SOLUTION KEY: RANDOM MIXING AND THE ISOSTERIC HEAT OF A REPULSIVE NH₃ LAYER

QUESTION (30 marks)

NH₃ adsorbs on an oxide surface. The model surface is a square lattice of M equivalent sites, each empty or singly occupied, with z = 4 nearest neighbours per site. Two molecules on neighbouring sites contribute the energy w; other pairs contribute nothing. Positive w means repulsion, and w does not depend on temperature. The Fowler-Guggenheim treatment gives

q(θ) = q(0) − zwθ.

Examine the assumption that the molecules are randomly mixed over the sites.

(a) Derive the linear law and mark the step where random mixing enters. (5)
(b) Drop the assumption and find the free energy to second order in w. (8)
(c) Find the first correction to q(θ) and its largest value. (4)
(d) Check the result of (b) on a chain of sites. (4)
(e) Evaluate the correction for the NH₃ model at 400 K. (4)
(f) Decide which slopes of q(θ) give zw when all orders in w are kept. (5)

Data for (e): the dipoles stand parallel to each other and normal to the surface. The assumed site spacing is a = 0.4 nm. The assumed effective dipole moment is eℓ, with e the elementary charge and ℓ = 0.02 nm. The pair energy is that of two point dipoles, w = (eℓ)²/(4πε₀a³), where ℓ is understood to include the response of the oxide.

Conventions: θ = N/M is the coverage, k is Boltzmann's constant, and the gas is ideal. The isosteric heat is q = kT²(∂ln p/∂T) at fixed θ, positive for exothermic adsorption.

SOLUTION

(a) The linear law (5 marks)

Let nᵢ be 1 for an occupied site and 0 for an empty one. The lateral energy is

H = w Σ nᵢnⱼ,

summed over the Mz/2 neighbour bonds. Let ⟨…⟩ denote the average over all arrangements of N molecules on M sites with equal weight. The configurational free energy is then

F = F₀ − kT ln⟨exp(−H/kT)⟩,
F₀/M = kT[θ ln θ + (1 − θ) ln(1 − θ)].

Random mixing enters here: the logarithm of the average is replaced by −⟨H⟩/kT. Every arrangement keeps the same weight, whatever its lateral energy. [2 marks for this step]

In a large layer both ends of a bond are occupied with probability θ², so ⟨H⟩ = Mzwθ²/2. Differentiating F/M with respect to θ gives the configurational chemical potential

μ = kT ln[θ/(1 − θ)] + zwθ.

Equilibrium with the gas requires μ = kT ln(Kp), where K(T) collects the single-molecule terms of the gas and of the site. Hence

ln p = −ln K + ln[θ/(1 − θ)] + zwθ/kT.

Applying kT²∂/∂T at fixed θ gives q(θ) = q(0) − zwθ, with q(0) = −kT² d ln K/dT. The quantity zw is the repulsion felt by one molecule whose neighbour sites are all filled. The lateral energy of the full layer is zw/2 per site, because each bond is shared by two molecules. [3 marks]

(b) Free energy without random mixing (8 marks)

The expansion of the logarithm in powers of w/kT is

−kT ln⟨exp(−H/kT)⟩ = ⟨H⟩ − (⟨H²⟩ − ⟨H⟩²)/(2kT) + O(w³).

The first term is the random-mixing result. The second contains the variance of H, which must be found at fixed N. [2 marks]

Write nᵢ = θ + δᵢ. Each bond then contributes

nᵢnⱼ = θ² + θ(δᵢ + δⱼ) + δᵢδⱼ.

Every site belongs to z bonds, so the linear terms add up to zθ Σδᵢ. This sum is zero because N is fixed. The fluctuation of H therefore comes from w Σ δᵢδⱼ. [2 marks]

The variance of this sum has three kinds of term:

• A bond paired with itself gives ⟨δᵢ²δⱼ²⟩, which tends to [θ(1 − θ)]². There are Mz/2 such terms.
• Two bonds sharing one site have a covariance of order 1/M. Their number is of order M, so their total stays finite.
• Two bonds without a common site have a covariance of order 1/M². Their number is of order M², so their total also stays finite.

The part proportional to M is thus

⟨H²⟩ − ⟨H⟩² = (Mz/2) w²θ²(1 − θ)². [2 marks]

The free energy per site becomes

F/M = F₀/M + zwθ²/2 − (zw²/4kT) θ²(1 − θ)² + O(w³). [2 marks]

(c) First correction to the isosteric heat (4 marks)

Differentiation with respect to θ gives

μ = kT ln[θ/(1 − θ)] + zwθ − (zw²/2kT) θ(1 − θ)(1 − 2θ).

In ln p the last term is divided by kT and so varies as 1/T². The operation kT²∂/∂T multiplies it by −2kT, which gives

q(θ) = q(0) − zwθ + Δq,
Δq = (zw²/kT) θ(1 − θ)(1 − 2θ). [2 marks]

The correction is positive below half coverage, zero at θ = 1/2 and negative above it. It contains w², so its sign is the same for repulsion and attraction.

Setting the derivative of θ(1 − θ)(1 − 2θ) to zero gives 1 − 6θ + 6θ² = 0. The maximum lies at θ = (3 − √3)/6, where

Δq(max) = (√3/18) zw²/kT. [1 mark]

The local slope is

dq/dθ = −zw[1 − (w/kT)(1 − 6θ + 6θ²)].

To this order −dq/dθ is zw(1 − w/kT) at θ = 0 and zw(1 + w/2kT) at θ = 1/2. For repulsion the curve starts flatter than the straight line and is steeper at half coverage. [1 mark]

(d) Check on a chain (4 marks)

For a closed chain, z = 2 and there is one bond per site. With the activity y = Kp, the transfer matrix has the elements

T₀₀ = 1, T₀₁ = T₁₀ = √y, T₁₁ = y exp(−w/kT).

In a long chain the probability of the states r and s on neighbouring sites is Pᵣₛ = vᵣTᵣₛvₛ/λ, where λ is the largest eigenvalue and v its normalised eigenvector. The components of v cancel in the ratio

P₁₁P₀₀/P₀₁² = T₁₁T₀₀/T₀₁² = exp(−w/kT). [2 marks]

Let x = P₁₁. Then P₀₁ = θ − x and P₀₀ = 1 − 2θ + x, so

x(1 − 2θ + x) = exp(−w/kT)(θ − x)².

At w = 0 the solution is x = θ². Expansion to first order in w gives

x = θ² − (w/kT) θ²(1 − θ)².

The lateral energy per site is wx. Part (b) gives the energy through U = F − T∂F/∂T, which doubles the second-order term:

U/M = zwθ²/2 − (zw²/2kT) θ²(1 − θ)².

For z = 2 this equals wx to second order. The chain confirms both the sign and the factor, and it shows the cause: repulsion lowers the number of neighbour pairs below its random value. [2 marks]

(e) Size for the NH₃ model (4 marks)

The data give

w = 9.00 meV,
kT = 34.5 meV,
w/kT = 0.261,
zw = 36.0 meV. [1 mark]

The largest correction below half coverage is Δq(max) = 0.904 meV, at θ = 0.211. This is 2.5 % of zw, and 12 % of the linear drop zwθ at that coverage. [1 mark]

The first correction to the isosteric heat from part (c), Δq, is plotted against coverage for the NH₃ model, with T = 400 K, z = 4 and w = 9.00 meV held fixed. It is largest at θ = 0.211, vanishes at half coverage and is equally strong with the opposite sign at the mirrored coverage 1 − θ.

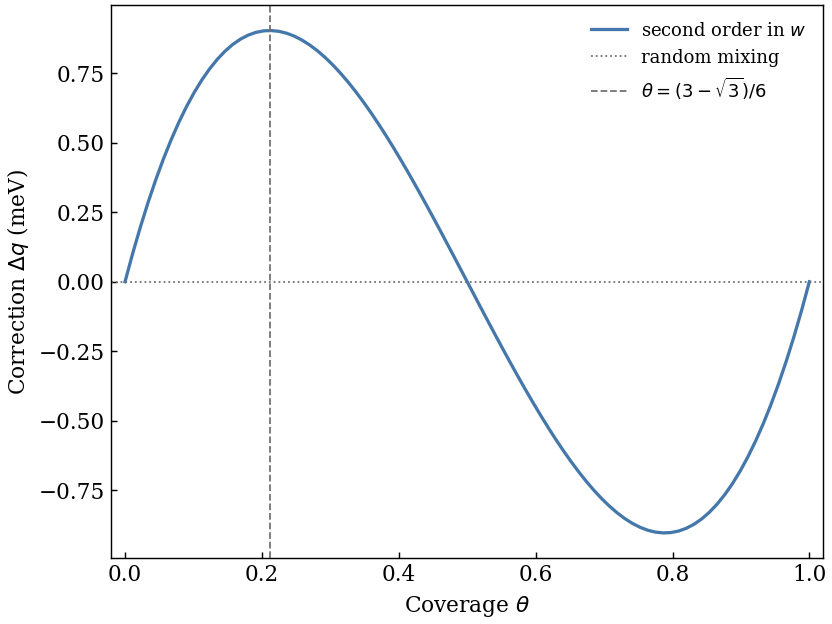

Values in meV:

θ | zwθ | Δq | q(0) − q(θ)
1/8 | 4.50 | 0.77 | 3.73
1/4 | 9.00 | 0.88 | 8.12
1/2 | 18.00 | 0 | 18.00
3/4 | 27.00 | -0.88 | 27.88

The slope is affected more strongly than the heat itself. At θ = 0 the second-order slope has the magnitude 26.6 meV, which is 26.1 % below zw. [1 mark]

A straight line drawn through q(0) and q(1/4) has a slope of magnitude zw(1 − 3w/8kT). Read as zw, it gives 32.5 meV, a shortfall of 9.8 %. [1 mark]

These values belong to the model with its assumed spacing and dipole moment.

(f) Slopes to all orders in w (5 marks)

Slope at zero coverage. The grand partition function begins

Ξ = 1 + My + [M(M − 1)/2 + Mzf/2]y² + …, f = exp(−w/kT) − 1.

The bracket counts all pairs of sites and corrects the weight of the Mz/2 neighbour pairs. Taking the logarithm gives

(ln Ξ)/M = y + (zf − 1)y²/2 + …

The coverage is θ = y ∂[(ln Ξ)/M]/∂y = y + (zf − 1)y² + …, and inversion gives

ln y = ln θ + (1 − zf)θ + O(θ²).

Since ln p = ln y − ln K, applying kT²∂/∂T at fixed θ yields

q(θ) = q(0) − zw exp(−w/kT) θ + O(θ²). [2 marks]

The initial slope therefore measures zw exp(−w/kT). Its expansion zw(1 − w/kT + …) reproduces the result of (c). In the NH₃ model its magnitude is 27.7 meV, which is 23.0 % below zw. The second-order formula gave a shortfall of 26.1 %.

Mean slope up to half coverage. Exchange occupied and empty sites, nᵢ → 1 − nᵢ. The lateral energy changes from H to H + zw(M/2 − N). With φ(θ) = F/M this means

φ(1 − θ) = φ(θ) + zw(1/2 − θ).

Differentiate with respect to θ and set θ = 1/2. For differentiable φ this gives −φ′(1/2) = φ′(1/2) − zw, hence μ(1/2) = zw/2 at every temperature. It follows that

q(1/2) = q(0) − zw/2. [2 marks]

The line from q(0) to q(1/2) thus has the slope −zw to all orders in w, with no random-mixing assumption.

Let S₀ be the magnitude of the initial slope and S₁ that of the mean slope up to half coverage, both at temperature T. For w > 0, S₁ = zw and S₀ = zw exp(−w/kT), so

w = kT ln(S₁/S₀), z = S₁/w.

Within the lattice model, the departure from the straight line separates the pair energy from the number of neighbours, which the linear law leaves combined in the product zw. [1 mark]